# Choosing a diffuse shell for a periodic QM/MM cell

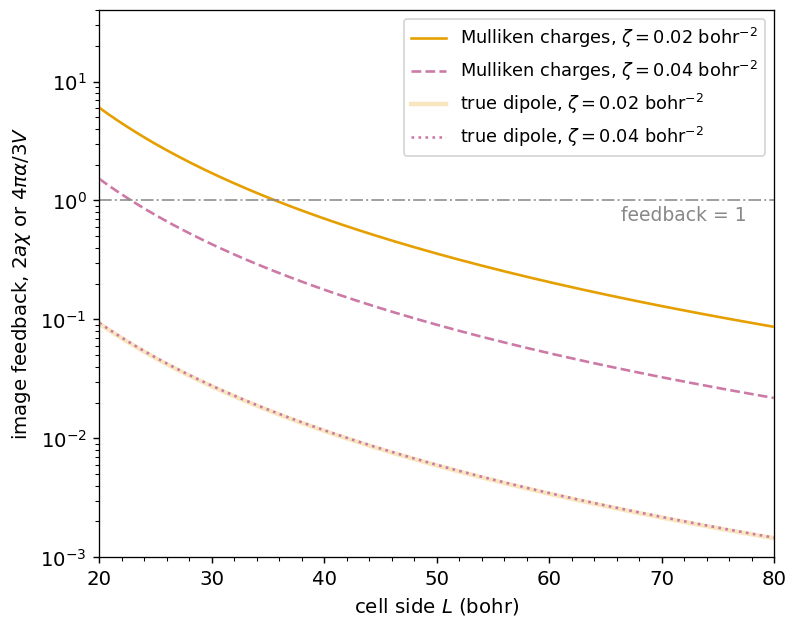

**Problem.** Be₂ (bond length 5 bohr) is treated by Hartree-Fock in a cubic cell of side $L=40$ bohr. Its periodic images act through atomic charges; exchange and overlap between images are neglected. The 6-31G basis is to gain one diffuse $sp$ shell per atom, with exponent $\zeta=0.02$ or $0.04$ bohr⁻². With image feedback $f<1$, the charge response to a weak external potential is multiplied by $1/(1-f)$. Choose $\zeta$ so that Mulliken charges keep this factor below 1.25.

**Solution.** The limit requires
$$f<1-\frac{1}{1.25}=0.20.$$
Go up from $L=40$ to the two Mulliken curves. The solid one gives $f\approx0.7$, a factor of about 3.3. Only the dashed one passes: **take $\zeta=0.04$ bohr⁻²**.

Could a larger cell rescue the other shell? Feedback falls nearly as $L^{-3}$, so
$$L\approx40\left(\frac{0.7}{0.20}\right)^{1/3}\approx61\text{ bohr},$$
which the solid curve confirms. That is 3.5 times the volume.

Does the choice sacrifice polarisability? Compare the two lowest curves, built from the true dipole response. Their overlap shows that both shells describe nearly the same axial polarisability. The larger cell would therefore pay for the way Mulliken charges divide the electrons between atoms.